# Saturation charge and its source–drain partition for a power-law mobility

**Statement.** An n-channel thin-film transistor has width $W$, length $L$, gate capacitance per area $C_i$ and threshold voltage $V_T$. Its mobility grows as the power $g\ge 0$ of the local channel charge. With $m=g+2$ and $U=V_G-V_T>0$, the magnitude of the channel charge in saturation is

$$Q=\frac{m}{m+1}\,W L C_i U ,$$

and the Ward–Dutton partition divides it as

$$\frac{Q_D}{Q}=\frac{m}{2m+1},\qquad \frac{Q_S}{Q}=\frac{m+1}{2m+1}.$$

The comments below supply the premises and the steps in order.

## Comment 1: what is assumed, and which signs are used

The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The source is grounded, and $V(x,t)$ is the channel potential. The local overdrive is

$$u(x,t)=V_G(t)-V_T-V(x,t).$$

The premises are these.

1. *Gradual channel.* The mobile charge per area is $-C_i u$, with $C_i$ and $V_T$ uniform and constant. The minus sign belongs to electrons.
2. *Drift current.* Diffusion is left out of the current.
3. *Local mobility.* $\mu(u)=\mu_0\,(u/U_0)^g$, where $U_0$ is a fixed reference voltage and $\mu_0$ is the mobility at $u=U_0$.
4. *Saturation.* For $V_D\ge U$ the channel ends with $u(L,t)=0$, and the length of the pinched-off region is set to zero.
5. *No other charge.* Trapped charge that varies with time, leakage and contact overlap are left out. The gate carries the mirror image of the mobile charge, up to a constant.

The symbols $Q$, $Q_D$ and $Q_S$ denote positive magnitudes, so the electron charge in the channel is $-Q$. Terminal currents $i_D$, $i_S$ and $i_G$ are counted positive when they flow into the device. The channel current $I(x,t)$ is counted positive when it flows from drain to source, that is, towards smaller $x$. Hence $i_D=I(L,t)$ and $i_S=-I(0,t)$.

## Comment 2: why the current is a total derivative

The drift current towards the source is the charge per length times mobility times potential gradient:

$$I=W\,\mu(u)\,C_i\,u\,\frac{\partial V}{\partial x}.$$

At fixed time $V_G$ and $V_T$ do not depend on $x$, so $\partial V/\partial x=-\partial u/\partial x$ and

$$I=-\frac{W C_i\mu_0}{U_0^{\,g}}\,u^{g+1}\frac{\partial u}{\partial x}.$$

One power of $u$ comes from the charge and $g$ powers come from the mobility. Integration over $u$ adds one more power, which is the origin of $m=g+2$. Define

$$\Phi(u)=\frac{W C_i\mu_0}{U_0^{\,g}}\,\frac{u^{m}}{m}.$$

Since $d\Phi/du=(WC_i\mu_0/U_0^{\,g})\,u^{m-1}$ and $m-1=g+1$, the chain rule gives

$$I=-\frac{\partial \Phi(u)}{\partial x}.\tag{1}$$

This form serves twice: it fixes the steady profile, and it fixes the weight in the charge partition.

## Comment 3: the steady profile

In the steady state charge conservation makes $I$ independent of $x$. By (1), $\Phi$ is then a linear function of $x$, and so is $u^m$. The end values are $u(0)=U$, because the source is grounded, and $u(L)=0$, because the transistor is saturated. The linear function with these end values is

$$u^m=U^m\left(1-\frac{x}{L}\right),$$

and with $\xi=x/L$

$$u=U\,(1-\xi)^{1/m}.\tag{2}$$

The steady current is the drop of $\Phi$ divided by the length:

$$I_T=\frac{\Phi(U)-\Phi(0)}{L}=\frac{W C_i\mu_0}{m L\,U_0^{\,g}}\,U^{m}.\tag{3}$$

## Comment 4: the infinite slope at the drain does no harm

Differentiating (2) gives

$$\frac{du}{d\xi}=-\frac{U}{m}(1-\xi)^{1/m-1}.$$

Because $m\ge 2$, the exponent is negative and the slope diverges as $\xi\to1$. The current contains the product

$$u^{m-1}\frac{du}{d\xi}=U^{m-1}(1-\xi)^{1-1/m}\cdot\left(-\frac{U}{m}\right)(1-\xi)^{1/m-1}=-\frac{U^m}{m}.$$

The two powers of $1-\xi$ cancel, so the current stays finite and uniform up to the drain. The charge density itself tends to zero there, and every charge integral below converges.

The diverging slope is also a diverging lateral field within this model. Premises 1 and 4 are therefore statements about how the drain end is modelled; the integrals do not prove them.

## Comment 5: the total charge

The magnitude of the mobile charge is

$$Q=W C_i\int_0^L u\,dx=W L C_i U\int_0^1(1-\xi)^{1/m}d\xi .$$

Put $s=1-\xi$. The integral becomes

$$\int_0^1 s^{1/m}ds=\frac{1}{1/m+1}=\frac{m}{m+1},$$

so that

$$Q=\frac{m}{m+1}\,W L C_i U.\tag{4}$$

For $g=0$, $m=2$ and the factor is $2/3$. For $g=1$, $m=3$ and it is $3/4$. A larger $g$ gives a larger factor: the root $(1-\xi)^{1/m}$ rises with $m$ at every interior point, so the channel stays fuller towards the drain.

The constants $\mu_0$ and $U_0$ have dropped out. They set the size of the current in (3), while the shape in (2) depends on the exponent alone.

## Comment 6: where the weight $x/L$ comes from

A steady transistor has one channel charge, and nothing in the steady state says which part belongs to which contact. The division acquires a meaning through the time-dependent terminal currents.

Charge conservation for the charge per length $-WC_iu$, with a current $-I$ in the direction of increasing $x$, reads

$$\frac{\partial(-WC_iu)}{\partial t}+\frac{\partial(-I)}{\partial x}=0,
\qquad\text{so}\qquad
\frac{\partial I}{\partial x}=-WC_i\frac{\partial u}{\partial t}.$$

Integrate from $x$ to $L$:

$$I(x,t)=I(L,t)+WC_i\int_x^L\frac{\partial u(x',t)}{\partial t}\,dx'.\tag{5}$$

Now integrate (5) over $x$ from $0$ to $L$. In the double integral, a given $x'$ is reached from all $x$ between $0$ and $x'$, an interval of length $x'$. Exchanging the order of integration therefore gives

$$\int_0^L I\,dx=L\,I(L,t)+WC_i\int_0^L x'\,\frac{\partial u(x',t)}{\partial t}\,dx'.\tag{6}$$

By (1) the left side is $\Phi(u(0,t))-\Phi(u(L,t))$, which depends on the two end values alone. In saturation these are $U(t)$ and $0$, and the left side equals $L\,I_T$ with $I_T$ from (3) taken at the instantaneous $U(t)$. Divide (6) by $L$ and solve for the drain current:

$$i_D=I_T-\frac{dQ_D}{dt},\qquad Q_D=WC_i\int_0^L\frac{x}{L}\,u\,dx.\tag{7}$$

The time derivative could be taken outside the integral because $L$, $W$ and $C_i$ are constant.

The weight $x/L$ is thus a result, not a choice. It rests on (1): the integral of the current along the channel must reduce to end values. A power-law mobility keeps this property for every $g$, because $\mu$ depends on the local $u$ alone.

## Comment 7: the source share

Set $x=0$ in (5) and use $i_S=-I(0,t)$:

$$i_S=-i_D-WC_i\int_0^L\frac{\partial u}{\partial t}\,dx .$$

Insert (7):

$$i_S=-I_T-\frac{dQ_S}{dt},\qquad Q_S=WC_i\int_0^L\left(1-\frac{x}{L}\right)u\,dx.\tag{8}$$

The two weights add up to one at every point, so $Q_S+Q_D=Q$. The gate current is $i_G=dQ/dt$ by premise 5, and the three terminal currents sum to zero.

## Comment 8: where the quasi-static approximation enters

Equations (7) and (8) hold for the true time-dependent $u(x,t)$ under the premises of Comment 1. At that stage $Q_D$ still depends on the history of the voltages. The quasi-static approximation is a further premise:

6. *Quasi-static charge.* At each instant $u(x,t)$ in the charge integrals is replaced by the steady profile (2) for the value of $U$ at that instant.

With it, $Q_D$ and $Q_S$ become functions of $U$, and the fractions in the statement acquire fixed values.

## Comment 9: the drain integral

Insert (2) into (7):

$$Q_D=WLC_iU\int_0^1\xi\,(1-\xi)^{1/m}d\xi .$$

With $s=1-\xi$ the factor $\xi$ becomes $1-s$, and

$$\int_0^1(1-s)\,s^{1/m}ds=\frac{m}{m+1}-\frac{m}{2m+1}=\frac{m\,[(2m+1)-(m+1)]}{(m+1)(2m+1)}=\frac{m^2}{(m+1)(2m+1)}.$$

The second term used $\int_0^1 s^{1+1/m}ds=1/(2+1/m)=m/(2m+1)$. Hence

$$Q_D=\frac{m^2}{(m+1)(2m+1)}\,WLC_iU,\qquad
Q_S=Q-Q_D=\frac{m}{2m+1}\,WLC_iU.\tag{9}$$

Division by (4) yields

$$\frac{Q_D}{Q}=\frac{m}{2m+1},\qquad\frac{Q_S}{Q}=\frac{m+1}{2m+1}.\tag{10}$$

For $g=0$ these are $2/5$ and $3/5$. For $g=1$ they are $3/7$ and $4/7$.

## Comment 10: two different denominators

The expression $m/(2m+1)$ occurs twice with different meanings. In (10) it is the *drain* charge divided by the channel charge $Q$. In (9) it is the *source* charge divided by $WLC_iU$, the charge that a uniform channel with overdrive $U$ would hold. For $g=0$ the full list is

| Quantity | divided by $WLC_iU$ | divided by $Q$ |
|---|---|---|
| $Q_D$ | $4/15$ | $2/5$ |
| $Q_S$ | $2/5$ | $3/5$ |
| $Q$ | $2/3$ | $1$ |

A value of $2/5$ must therefore be quoted together with its denominator.

## Comment 11: the drain fraction is a mean position

Dividing (7) by $Q$ shows that

$$\frac{Q_D}{Q}=\frac{\int_0^L (x/L)\,u\,dx}{\int_0^L u\,dx}=\frac{\langle x\rangle}{L},$$

where $\langle x\rangle$ is the mean distance of the channel charge from the source. The profile (2) falls towards the drain, so the mean lies in the source half and the drain fraction is below $1/2$. Writing it as $1/(2+1/m)$ shows that it rises with $m$ and tends to $1/2$ as $m\to\infty$, where the profile becomes uniform at every interior point.

The mean position must not be confused with a cut at mid-channel. The fraction of charge that lies between $L/2$ and $L$ is

$$\frac{m+1}{m}\int_0^{1/2}s^{1/m}ds=2^{-(m+1)/m}.$$

For $m=2$ this is 0.354, which differs from $2/5$. Assigning each electron to the nearer contact would contradict the drain current (7).

## Comment 12: local mobility against gate-controlled mobility

Premise 3 ties $\mu$ to the local overdrive $u(x)$. Suppose instead that the mobility were set by the gate overdrive alone, $\mu=\mu_0(U/U_0)^g$, equal at all points of the channel. Then $\mu$ leaves the $x$-derivative untouched, the current is proportional to $-u\,\partial u/\partial x$, and $u^2$ is linear in $x$. The charge factor would be $2/3$ and the split $2/5$ to $3/5$ for every $g$.

The saturation current cannot separate the two models by its exponent. Equation (3) gives $I_T\propto U^{g+2}$, and the gate-controlled version gives $U^g\cdot U^2$, the same power. The difference lies in the prefactor and in the charges.

## Comment 13: the saturation values join smoothly to the linear regime

For $0<V_D<U$ the drain end has $u(L)=rU$ with $r=1-V_D/U$. The steady profile is again linear in $u^m$:

$$u=U\,(1-a\xi)^{1/m},\qquad a=1-r^m .$$

Use $w=u/U$ as integration variable. Then $\xi=(1-w^m)/a$ and $d\xi=-(m/a)\,w^{m-1}dw$, with $w$ running from $1$ to $r$. The charges are

$$\frac{Q}{WLC_iU}=\frac{m}{a}\int_r^1 w^m dw=\frac{m}{m+1}\,\frac{1-r^{m+1}}{1-r^m},$$

$$\frac{Q_D}{WLC_iU}=\frac{m}{a^2}\int_r^1(1-w^m)\,w^m dw=\frac{m}{(1-r^m)^2}\left[\frac{1-r^{m+1}}{m+1}-\frac{1-r^{2m+1}}{2m+1}\right].$$

At $r=0$ they reduce to (4) and (9). For small $r$ both differ from their saturation values by terms of order $r^m$. Since $m\ge2$, the derivatives with respect to $r$ vanish at $r=0$, and so do the derivatives with respect to $V_D$ at fixed $U$. Beyond the onset of saturation the charges do not depend on $V_D$ by premise 4, so charges and first derivatives are continuous at $V_D=U$.

At the opposite end, $r\to1$, the profile becomes uniform and the drain fraction tends to $1/2$. The partition thus moves from equal shares at small $V_D$ to (10) in saturation.

The plot below shows the drain fraction $Q_D/Q$ against $V_D/U$ at fixed $U$ for the mobility exponents $g=0$, $1$ and $2$. Each curve falls from near $1/2$ and joins its saturation value $m/(2m+1)$ without a kink at $V_D=U$. The larger $g$ is, the closer the saturated split stays to equal shares.

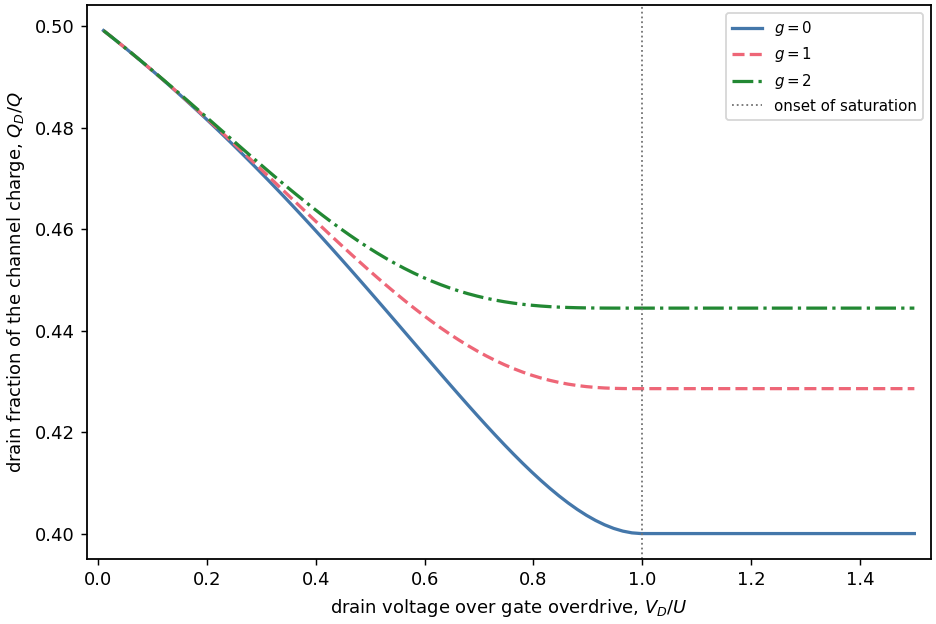

## Comment 14: charging currents and a consistency measure

Let the gate overdrive change at the rate $\dot U$ while the transistor stays saturated. All charges are proportional to $U$, so (7) to (9) give

$$i_D=I_T-\frac{m^2}{(m+1)(2m+1)}WLC_i\dot U,\qquad
-i_S=I_T+\frac{m}{2m+1}WLC_i\dot U.\tag{11}$$

For a rising gate voltage the current that leaves at the source exceeds the current that enters at the drain. The difference is the gate current $\dot Q=Q\dot U/U$.

Define $\tau=Q/I_T$. From (3) and (4),

$$\tau=\frac{m^2}{m+1}\,\frac{L^2}{\mu(U)\,U}.$$

The difference between the currents at the two ends, relative to $I_T$, is then $\tau\dot U/U$. The profile (2) was derived for a uniform current, so this ratio measures how far the quasi-static solution departs from its own starting point.

## Comment 15: numbers for a ZnO ring-oscillator transistor with $g=0$

Take a model ring-oscillator transistor with an n-type ZnO channel and constant mobility, $g=0$ and $m=2$. Its channel has $W=$ 100 µm and $L=$ 5 µm, and its gate insulator is 50 nm thick. The assumed parameters are a relative permittivity of 8 for the insulator, a threshold voltage of 1 V and a mobility of 10 cm²/(V s). The results are those of the model.

Consider the instant of a switching edge at which $V_G=$ 6 V and $V_D=$ 8 V, while $V_G$ rises at 10 V/µs. The overdrive is $U=$ 5 V. It is below $V_D$, so the transistor is saturated.

**Charges.** The insulator gives $C_i=$ 142 nF/cm², and $WLC_i=$ 0.708 pF. From (4) and (9):

- channel charge $Q=\tfrac23WLC_iU=$ 2.36 pC;
- drain share $Q_D=\tfrac{4}{15}WLC_iU=$ 0.944 pC, or 40 % of $Q$;
- source share $Q_S=\tfrac25WLC_iU=$ 1.42 pC, or 60 % of $Q$.

**Currents.** Equation (3) gives $I_T=W\mu_0C_iU^2/(2L)=$ 354.2 µA. The charging terms in (11) are 1.9 µA at the drain and 2.8 µA at the source. Hence 352.3 µA enters at the drain and 357.0 µA leaves at the source. The gate supplies the difference of 4.7 µA.

**Consistency.** Here $\tau=4L^2/(3\mu_0U)=$ 6.67 ns, and the relative difference of the end currents is $\tau\dot U/U=$ 1.33 %. At this instant the model transistor therefore carries a nearly uniform current, while its charging current divides between drain and source in the ratio $2:3$.